Step length of a scratch drive: bushing height and permittivity from its motion

Problem

A scratch drive is a rectangular aluminium plate of length L and thickness t with a thin rigid leg, the bushing, at right angles to its front end. The bushing reaches a distance h below the underside of the plate. The drive stands on an aluminium oxide layer of thickness d and permittivity ε = εᵣε₀, which covers a flat electrode.

At zero voltage the plate is straight and rests on its rear lower edge and on the foot of the bushing. A voltage V between plate and electrode zips the rear part flat onto the oxide and leaves a free length a at the front. Each cycle from zero to V and back moves the drive forward by a step s.

The following dimensions and readings are made for this exercise. The dimensions are L = 200 µm, t = (0.50 ± 0.01) µm and d = (200 ± 2) nm.

V (V) | a (µm) | s (nm)
4 | 45.3 | 78
6 | 35.6 | 93
9 | 30.1 | 121
12 | 25.1 | 137
16 | 22.4 | 161

Each free length has a standard error of 2 % and each step one of 2 nm. All errors are independent. The compiled room-temperature elastic constants of aluminium, listed by Blaschke, are C₁₁ = 106.75 GPa and C₁₂ = 60.41 GPa. Treat V, L and these constants as free of error.

(a) Derive a(V) and s(V).
(b) Infer h and εᵣ.
(c) Find their standard errors and their correlation.
(d) Find what the steps yield without the free lengths.

Premises

1. The plate is thin and linearly elastic, with an inextensible mid-plane and no strain across its width. It is assumed to be a crystal with its cube axes along length, width and thickness.
2. Slopes are small, and each quantity is kept to leading order in them.
3. The electric field is counted under the zipped part, with capacitance ε/d per area, and is omitted elsewhere. Weight, adhesion and trapped charge are omitted.
4. The bushing exerts no moment on the plate, and a sliding contact carries no horizontal force.
5. The motion is quasi-static, with no backward slip. The rear edge stays in place while the plate zips, and the foot stays in place while it straightens. The zipped state, with a < L, is reached in each cycle.

Solution

(a) Free length and step

Let x run forward from the end of the zipped region and z point upward. With no strain across the width and no stress along z, the strains obey e_zz = −(C₁₂/C₁₁)e_xx. The modulus that links stress and strain along x, and the bending stiffness, are therefore

E = C₁₁ − C₁₂²/C₁₁ = 72.6 GPa,  D = Et³/12 = 7.56 × 10⁻¹⁰ N m.

Let w(x) be the lift of the mid-plane above its zipped level. The free part carries no distributed load, so w⁗ = 0. It joins the flat part with w(0) = w′(0) = 0. At the bushing w(a) = h, and the absence of a moment gives w″(a) = 0. Hence

w = (h/2)(3ξ² − ξ³),  ξ = x/a.  (1)

The bending energy per width is (D/2)∫w″² dx = 3Dh²/(2a³), with the integral from 0 to a. At fixed voltage the capacitor and its source together contribute −εV²/(2d) per zipped area. The potential energy per width is

Π(a) = 3Dh²/(2a³) − εV²(L − a)/(2d).

Its second derivative, 18Dh²/a⁵, is positive. The minimum thus lies where 9Dh²/(2a⁴) = εV²/(2d), which gives

a = [3Et³h²d/(4εV²)]^(1/4).  (2)

By premise 5 the step is the amount by which zipping increases the span from the rear lower edge to the foot. At rest this span is √(L² + h²), or L + h²/(2L) to leading order.

In the zipped state the bending draws the front end of the mid-plane back by

½∫w′² dx = 3h²/(5a).

The front end also turns through θ = w′(a) = 3h/(2a). The foot lies h + t/2 below the mid-plane, so the rotation carries it forward by (h + t/2)θ. The zipped span is L − 3h²/(5a) + (h + t/2)θ, and subtraction of the span at rest gives

s = 9h²/(10a) + 3ht/(4a) − h²/(2L).  (3)

The second and third terms have sizes 5t/(6h) and 5a/(9L) relative to the first. For t ≪ h and a ≪ L, equations (2) and (3) therefore reduce to

s = 9h²/(10a) = (9/10)[4ε/(3Et³d)]^(1/4) h^(3/2) V^(1/2).  (4)

The inversion below keeps all three terms of (3).

(b) Inversion

Choose the reference voltage V₀ = 9 V and put u = √(V/V₀). Equation (2) becomes a = a₀/u, where a₀ is the free length at V₀. The five products au have equal relative errors, so we average their logarithms and obtain the geometric mean

a₀ = 29.64 µm.

Averaging (3) over the five voltages gives the mean step

s̄ = P + Q − B,  (5)

P = 9h²ū/(10a₀),  Q = 3htū/(4a₀),  B = h²/(2L),

where the data give ū = 0.9942 and s̄ = 118.0 nm. This is the quadratic ph² + qh = s̄, with

p = 9ū/(10a₀) − 1/(2L) = 0.0277 µm⁻¹,  q = 3tū/(4a₀) = 0.0126.

Since p and s̄ are positive, it has one positive root:

h = √[(q/(2p))² + s̄/p] − q/(2p) = 1.850 µm.

Equation (2) at V₀ then gives

εᵣ = 3Et³h²d/(4ε₀V₀²a₀⁴) = 8.41.  (6)

With these parameters, (2) and (3) return:

V (V) | model a (µm) | model s (nm)
4 | 44.5 | 76.3
6 | 36.3 | 95.4
9 | 29.6 | 118.7
12 | 25.7 | 138.4
16 | 22.2 | 161.2

All ten readings lie within two standard errors of the model. The largest slope is θ = 0.125, at the highest voltage. The largest ratio a/L is 0.22, at the lowest voltage, so a < L holds throughout.

(c) Propagation of errors

Write δX for a small relative change of X. The four quantities s̄, a₀, t and d come from separate readings and are independent. Averaging five readings divides the error by √5, so their relative standard errors are 0.76 %, 0.89 %, 2.0 % and 1.0 %, respectively.

Differentiating (5) gives

s̄ δs̄ = N δh − (P + Q) δa₀ + Q δt,  N = 2P + Q − 2B.

Here P = 103.3 nm, Q = 23.3 nm and B = 8.6 nm. Solving for δh,

δh = α δs̄ + β δa₀ − γ δt,  (7)

α = s̄/N = 0.555,  β = (P + Q)/N = 0.595,  γ = Q/N = 0.109.

Equation (6) gives δεᵣ = 2δh − 4δa₀ + 3δt + δd. Because h itself depends on a₀ and t, we insert (7) before adding variances:

δεᵣ = 2α δs̄ − (4 − 2β) δa₀ + (3 − 2γ) δt + δd.  (8)

Raising each input by one standard error produces these changes:

Input | δh (%) | δεᵣ (%)
s̄ | 0.42 | 0.84
a₀ | 0.53 | -2.51
t | -0.22 | 5.56
d | 0 | 1.00

Independent contributions add in quadrature, giving 0.71 % for h and 6.2 % for εᵣ. The parameters of this model device are

h = (1.850 ± 0.013) µm,  εᵣ = 8.4 ± 0.5.

The covariance of δh and δεᵣ is the sum of the products of the two entries in each row. Dividing it by the two relative errors gives the correlation coefficient −0.49. The plate thickness supplies the largest share of the variance of εᵣ, namely 79 %.

Inverting the limiting law (4) in place of (3) would give h = √[10a₀s̄/(9ū)] = 1.98 µm, which is higher by 9.7 standard errors.

(d) Steps without free lengths

In the limit (4) the steps depend on the two unknowns through the product h⁶ε. Multiplying h by any factor λ and ε by λ⁻⁶ leaves every step unchanged, so that law cannot separate them.

The full law (3) is the straight line s = Au − B, with A = (9h²/10 + 3ht/4)/a₀. Its intercept determines h = √(2LB). With S = Σ(u − ū)² and the step error σₛ, least squares gives

A = Σ(u − ū)s/S = 125.8 nm,  B = Aū − s̄ = 7.1 nm.

The estimates A and s̄ are uncorrelated because Σ(u − ū) = 0. Their variances are σₛ²/S and σₛ²/5, so the standard error of B is

σₛ√(1/5 + ū²/S) = 3.9 nm.

The intercept gives h = 1.69 µm, and one standard error of B either way spans 1.14 to 2.10 µm. This interval contains the result of (b). It is 36 times as wide as the corresponding interval obtained in (c) with the free lengths included.

Why do the free lengths fix h so much better than the steps alone? The plot shows the pairs of h and εᵣ that reproduce a₀ = 29.64 µm and those that reproduce s̄ = 118.0 nm, with t, d and L held at their given values and vertical lines at the ends of the interval from the intercept. The steps alone allow a long stretch of the falling curve of the full law (3), but the rising curve of the free lengths crosses it at one point, h = 1.850 µm and εᵣ = 8.4; the limiting law (4) would move this crossing to h = 1.98 µm.

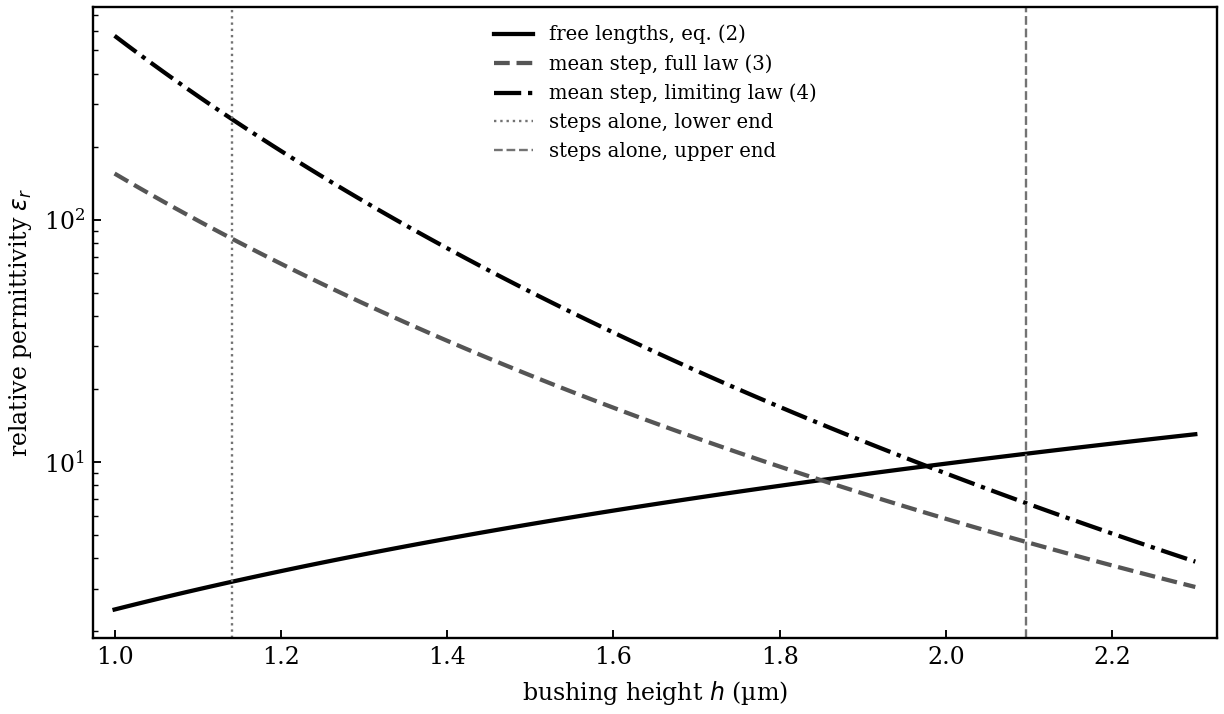

